# Interstitial undersaturation produced by mobile carbon

Carbon leaves a carbon-rich layer by taking self-interstitials with it. Each migrating carbon atom removes one interstitial from the layer, and self-interstitials from the surroundings must replace it. If their supply is slow compared with the carbon transport, the layer becomes undersaturated. The derivation below gives the undersaturation as a function of the carbon concentration, and then its effect on the diffusion of carbon and of a trace dopant.

## Species, geometry and premises

The model has one spatial coordinate $x$ and three species:

- substitutional carbon $\mathrm{C_s}$, with concentration $C_C$, immobile;
- self-interstitials $\mathrm I$ of the host, with concentration $C_I$ and diffusivity $D_I$;
- carbon interstitials $\mathrm{C_i}$, with concentration $C_i$ and diffusivity $D_i$.

In a silicon-germanium alloy, interstitial silicon and germanium atoms are counted together as $\mathrm I$. An asterisk marks the equilibrium concentration $C_I^*$ of self-interstitials at the process temperature. The saturation ratio is

$$S=\frac{C_I}{C_I^*}.$$

Thus $S=1$ is equilibrium and $S<1$ is undersaturation. A flux is positive when it points towards increasing $x$.

The carbon-rich layer lies inside an alloy layer of uniform composition. Carbon-free alloy spacers separate it from carbon-free silicon on both sides. The premises are:

1. Carbon changes sites by kick-out alone, and this reaction is in local equilibrium. Vacancies, carbon clusters and other sources or sinks of interstitials inside the structure are left out.
2. The mobile species are dilute and neutral, and each obeys Fick's law. Within the alloy, $D_I$, $C_I^*$, $D_i$ and the kick-out equilibrium constant are uniform and independent of the carbon concentration.
3. Storage of mobile species is neglected: the rates of change of $C_I$ and $C_i$ are dropped from the balances.
4. The carbon profile is continuous, and carbon has not reached the junctions between alloy and silicon.
5. Far out in the silicon, on both sides, $S=1$.

## Step 1: kick-out equilibrium

The reaction is

$$\mathrm{C_s}+\mathrm I\rightleftharpoons \mathrm{C_i}.$$

A host interstitial takes the lattice site and the carbon atom becomes interstitial. Let $k_f$ and $k_r$ be the forward and reverse rate constants. The net rate per volume is

$$G=k_f C_C C_I-k_r C_i.$$

Local equilibrium means that the forward and reverse rates are each much larger than their difference. Equating them gives the law of mass action,

$$C_i=K C_C C_I,\qquad K=\frac{k_f}{k_r}.$$

The small difference $G$ must still be kept in the balances, because it supplies the carbon interstitials that diffuse away. Step 3 eliminates it without setting it to zero.

## Step 2: the carbon diffusivity at interstitial equilibrium

Fick's law for the carbon interstitials, with the law of mass action inserted, reads

$$J_i=-D_i\frac{\partial C_i}{\partial x}
=-D_iK\frac{\partial (C_C C_I)}{\partial x}.$$

Suppose first that $C_I$ is held at $C_I^*$ everywhere. Then $C_I^*$ comes out of the derivative, and

$$J_i=-D_iKC_I^*\frac{\partial C_C}{\partial x}.$$

This is Fick's law for substitutional carbon with the diffusivity

$$D_C=D_iKC_I^*.$$

This defines $D_C$: it is the carbon diffusivity at $C_I=C_I^*$, referred to the concentration of substitutional carbon. It already contains the small mobile fraction $C_i/C_C=KC_I^*$ at equilibrium.

For any other interstitial concentration, $C_I=SC_I^*$, and the flux becomes

$$J_i=-\frac{\partial}{\partial x}\left(D_C C_C S\right).$$

The ratio $S$ stays inside the derivative, since it varies with position.

## Step 3: the balance of interstitials

The balances of the two mobile species are

$$\frac{\partial C_I}{\partial t}=-\frac{\partial J_I}{\partial x}-G,\qquad
\frac{\partial C_i}{\partial t}=-\frac{\partial J_i}{\partial x}+G.$$

Their sum no longer contains the reaction rate:

$$\frac{\partial (C_I+C_i)}{\partial t}=-\frac{\partial (J_I+J_i)}{\partial x}.$$

The reason is that kick-out turns one interstitial atom into another and leaves their total number unchanged. By premise 3 the left side is dropped. The net interstitial flux

$$J=J_I+J_i$$

is therefore independent of $x$. It remains to find its value.

## Step 4: why the net flux vanishes

Inside the alloy, Fick's law for the self-interstitials is

$$J_I=-D_I\frac{\partial C_I}{\partial x}=-D_IC_I^*\frac{\partial S}{\partial x}.$$

Define the transport ratio

$$r(x)=\frac{D_C C_C(x)}{D_I C_I^*}.$$

Adding the two fluxes then gives

$$J=-D_IC_I^*\frac{\partial}{\partial x}\bigl[S(1+r)\bigr].$$

In the carbon-free silicon $r=0$, and the same form holds with the silicon value of $D_IC_I^*$. The quantity $S(1+r)$ thus obeys one equation throughout the structure, with a piecewise constant coefficient.

At a junction between alloy and silicon, the concentrations $C_I$ on the two sides may differ. Local equilibrium of a dilute species fixes their quotient. Because $C_I^*$ on both sides is one such equilibrium state, that quotient equals the quotient of the two values of $C_I^*$. Hence $S$ is continuous across the junction. Carbon is absent there by premise 4, so $S(1+r)$ is continuous as well. Inside the alloy it is continuous because the carbon profile and $C_I$ are continuous.

Divide the flux equation by $D_IC_I^*$ and integrate from a point $x_1$ in the silicon on the left to a point $x_2$ in the silicon on the right. Both points are carbon-free, so

$$J\int_{x_1}^{x_2}\frac{dx}{D_IC_I^*}=S(x_1)-S(x_2).$$

The integral is positive. With $S(x_1)=S(x_2)=1$ from premise 5, the right side is zero and

$$J=0.$$

This result does not require a symmetric carbon profile or spacers of equal thickness. It requires equal saturation ratios at the two ends.

## Step 5: the undersaturation

With $J=0$, the derivative of $S(1+r)$ vanishes everywhere. The quantity is continuous and equals 1 in the distant silicon, so it equals 1 throughout:

$$S(1+r)=1.$$

Solving for $S$ and writing out $r$ gives the result,

$$\boxed{\frac{C_I}{C_I^*}=\frac{1}{1+\dfrac{D_C C_C}{D_I C_I^*}}}$$

All the quantities $D_C$, $D_I$ and $C_I^*$ in this expression are those of the alloy that contains the carbon. The silicon enters through its saturation ratio $S=1$, which the carbon-free spacers transmit unchanged when the net flux is zero.

The relation is local: $S$ at a point depends on the carbon concentration at that point. It is convenient to introduce the concentration

$$C_0=\frac{D_IC_I^*}{D_C},\qquad S=\frac{1}{1+C_C/C_0}.$$

At $C_C=C_0$ the self-interstitial concentration is half its equilibrium value. For $C_C\ll C_0$ the expansion is $S\approx 1-C_C/C_0$. For $C_C\gg C_0$ it is $S\approx C_0/C_C$, so a doubling of the carbon concentration then halves $C_I$.

The signs of the fluxes show the mechanism. Since $S$ is lower where carbon is higher, self-interstitials flow into the carbon-rich layer. Carbon interstitials flow out, and $J_i=-J_I$ at every point. The undersaturation thus provides the gradient that drives the replacement of the exported interstitials.

## Consequence for carbon itself

The undersaturation acts back on the carbon. Substituting $S$ into the flux of Step 2 gives

$$J_i=-\frac{\partial}{\partial x}\left(\frac{D_C C_C}{1+C_C/C_0}\right).$$

The derivative of the bracket with respect to $C_C$ is

$$\frac{D_C}{1+C_C/C_0}-\frac{D_C C_C/C_0}{(1+C_C/C_0)^2}
=\frac{D_C}{(1+C_C/C_0)^2}.$$

Therefore

$$J_i=-D_{\mathrm{eff}}\frac{\partial C_C}{\partial x},\qquad
D_{\mathrm{eff}}=D_C S^2.$$

One factor $S$ comes from the smaller fraction of carbon that is mobile. The second comes from the gradient of $S$, which opposes the gradient of $C_C$. A calculation that replaces $D_C$ by $D_CS$ in Fick's law misses this second factor.

The total balance of carbon is

$$\frac{\partial (C_C+C_i)}{\partial t}=-\frac{\partial J_i}{\partial x}.$$

With the storage term of $C_i$ dropped by premise 3, the carbon profile evolves according to

$$\frac{\partial C_C}{\partial t}=\frac{\partial}{\partial x}\left(D_CS^2\frac{\partial C_C}{\partial x}\right).$$

A bound on the carbon loss also follows. Let the carbon concentration fall from a plateau value to zero over an edge of width $w$, and let $S$ now denote the plateau value of the ratio. The average of the outward flux over the edge is the drop of $D_CC_CS$ divided by $w$:

$$\bar J_i=\frac{D_CC_CS}{w}=\frac{D_IC_I^*(1-S)}{w}<\frac{D_IC_I^*}{w}.$$

The second form uses $rS=1-S$. However high the plateau concentration is, the average flux for a given edge width stays below a limit set by self-interstitial transport. Compared with the flux at $C_I=C_I^*$, the average over the edge is reduced by the factor $S$, while the local diffusivity on the plateau is reduced by $S^2$. The two factors differ because the edge also contains regions of low carbon concentration, where the reduction is weaker.

## Consequence for a trace dopant

Consider a neutral dopant A that diffuses solely by its own kick-out reaction, also in local equilibrium. Let $C_A$ be its substitutional concentration and $D_A$ its diffusivity at $C_I=C_I^*$. The argument of Step 2 applies unchanged and gives

$$J_A=-\frac{\partial}{\partial x}(D_AC_AS).$$

The dopant interstitials also carry host interstitials away, so $J_A$ joins the sum of fluxes in Step 3. Under the same premises for the dopant as for carbon, the condition of zero net flux becomes

$$S\left(1+\frac{D_CC_C+D_AC_A}{D_IC_I^*}\right)=1.$$

For a trace dopant, $D_AC_A\ll D_IC_I^*+D_CC_C$, and the boxed result is recovered. On a carbon plateau $S$ is uniform and comes out of the derivative:

$$J_A=-D_AS\frac{\partial C_A}{\partial x}.$$

The dopant diffusivity is then reduced by the same factor as the self-interstitial concentration. At the edges of the carbon layer the gradient of $S$ adds the term $-D_AC_A\,\partial S/\partial x$ to the flux. This term points towards lower $S$, that is, into the carbon-rich layer.

## Numerical illustration: a silicon-germanium transistor base

A model base contains 0.1 atomic percent of substitutional carbon and is annealed at 850 °C. The carbon-rich part is bounded by carbon-free spacers of the same alloy. The edge over which the carbon concentration falls to zero is 10 nm wide. The alloy parameters at this temperature are assumed:

| Assumed alloy parameter | Value |
|---|---|
| Atomic density $N$ | 5 × 10²² cm⁻³ |
| Carbon diffusivity $D_C$ at $C_I=C_I^*$ | 10⁻¹⁴ cm² s⁻¹ |
| Self-interstitial diffusivity $D_I$ | 10⁻⁶ cm² s⁻¹ |
| Equilibrium concentration $C_I^*$ | 2 × 10¹⁰ cm⁻³ |

**Carbon concentration.** The atomic fraction $f_C$ times the atomic density gives

$$C_C=f_CN,$$

which is 5.00 × 10¹⁹ cm⁻³.

**Transport ratio.** The self-interstitial product $D_IC_I^*$ is 20000 cm⁻¹ s⁻¹, and the carbon product $D_CC_C$ is 5.00 × 10⁵ cm⁻¹ s⁻¹. Their quotient is $r=$ 25. Carbon transport exceeds self-interstitial transport, so the layer is on the strongly undersaturated side of $C_0$, which is 2.00 × 10¹⁸ cm⁻³.

**Undersaturation.** The boxed result gives

$$S=\frac{1}{1+r},$$

with the value 0.0385. The self-interstitial concentration in the carbon-rich layer is 7.69 × 10⁸ cm⁻³.

**Diffusion in the layer.** A trace dopant that diffuses solely by kick-out is slowed by the factor $1/S=$ 26 on the carbon plateau. The local carbon diffusivity $D_CS^2$ is 1.48 × 10⁻¹⁷ cm² s⁻¹.

The diffusivity on a carbon plateau, divided by its value at $C_I=C_I^*$, is plotted against the carbon concentration for a trace dopant and for carbon itself, with $C_0$ fixed at 2.00 × 10¹⁸ cm⁻³ by the assumed alloy parameters. Both curves stay near 1 at low carbon concentration and bend down around $C_0$; far above it, the carbon curve falls twice as steeply on the logarithmic axes. At the concentration of the model base the ratio is 0.0385 for the dopant and 0.00148 for carbon.

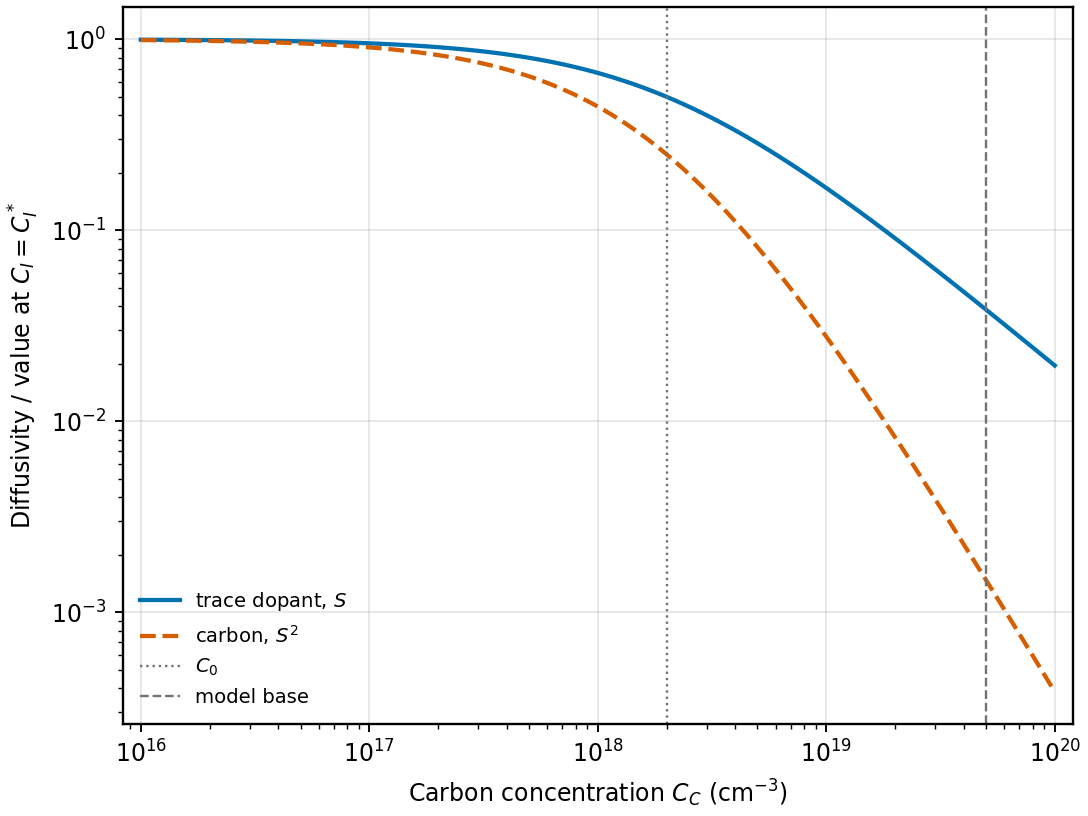

**Carbon loss.** The average carbon flux over the edge is 1.92 × 10¹⁰ cm⁻² s⁻¹. With $C_I$ held at $C_I^*$ it would be 5.00 × 10¹¹ cm⁻² s⁻¹.

These values belong to the model base with its assumed parameters. Within the model, the carbon content enters through the product $D_CC_C$, and the supply of replacement interstitials through $D_IC_I^*$; their ratio alone determines the undersaturation.